**Problem.** In a model waveguide, each pump photon splits into a signal and an idler photon. Detecting the idler announces the signal, but the idler's frequency and arrival time are not recorded. The signal's purity $P$ is 1 if every announced photon has the same wave packet, and lower if the packets vary.

The pump is now chirped: its spectrum gains a phase $\varphi(x+y)^2/2$, where $x$ and $y$ are the detunings of signal and idler and $\sigma$ sets the pump's spectral width. What does this do to $P$?

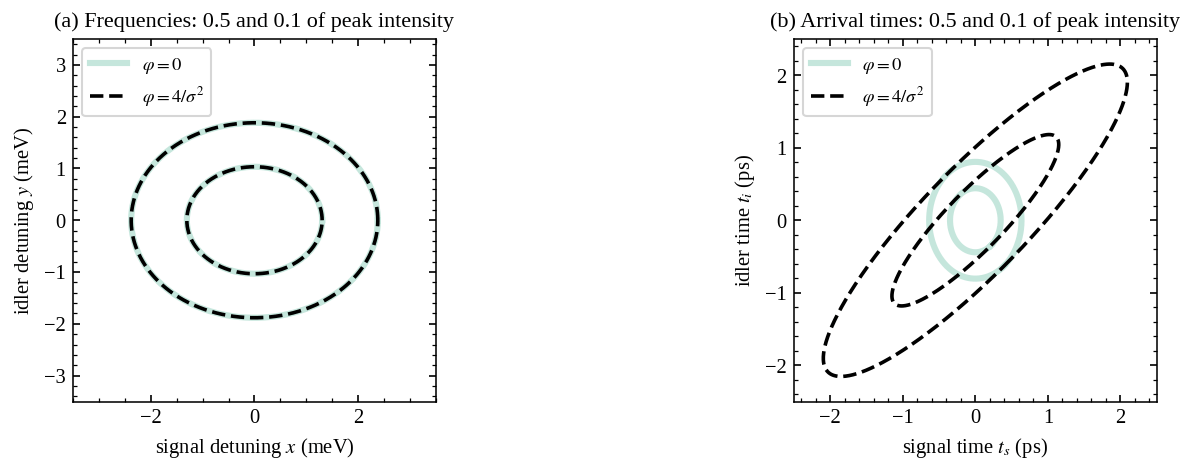

**Given.** All distributions here are Gaussian. For these, in either panel,

$$P\le\frac{\text{width of the horizontal slice through the centre}}{\text{full horizontal width of the same contour}}.$$

The slice shows how much spread the signal keeps once its partner's value is known.

**Step 1: frequencies.** Without chirp, the pair's amplitude has no varying phase, so the upright teal ellipses in (a) settle the matter: every idler frequency leaves the same signal packet, and $P=1$. With chirp, the dashed contours lie on the teal ones. The slice at $y=0$ is still the full width, so this panel sets no limit below 1.

**Step 2: arrival times.** In (b), take the outer dashed contour. Along $t_i=0$ it runs from about $-1.0$ to $+1.0$ ps. Now find how far right the contour reaches anywhere, and divide 1.0 ps by that time. The result, a little under one half, is a ceiling on $P$.

**Step 3: the cause.** Chirp makes different pump frequencies arrive at different times, which stretches the pulse. Both photons of a pair inherit the moment at which their pump photon arrived, so they tend to be early together or late together. Slice the outer dashed contour at $t_i=+1$ ps and then at $-1$ ps: the middle of the slice jumps from about $+0.9$ to $-0.9$ ps. Those are two different signal packets, and nobody noted which one was sent.

**Step 4: the consequence.** Let signals from two identical, independent sources meet at a balanced beam splitter. They leave by different outputs with probability $(1-P)/2$. Your ceiling makes that at least about a quarter of trials; without chirp it is zero.

**Answer.** A phase that leaves every contour in (a) unchanged costs more than half the purity.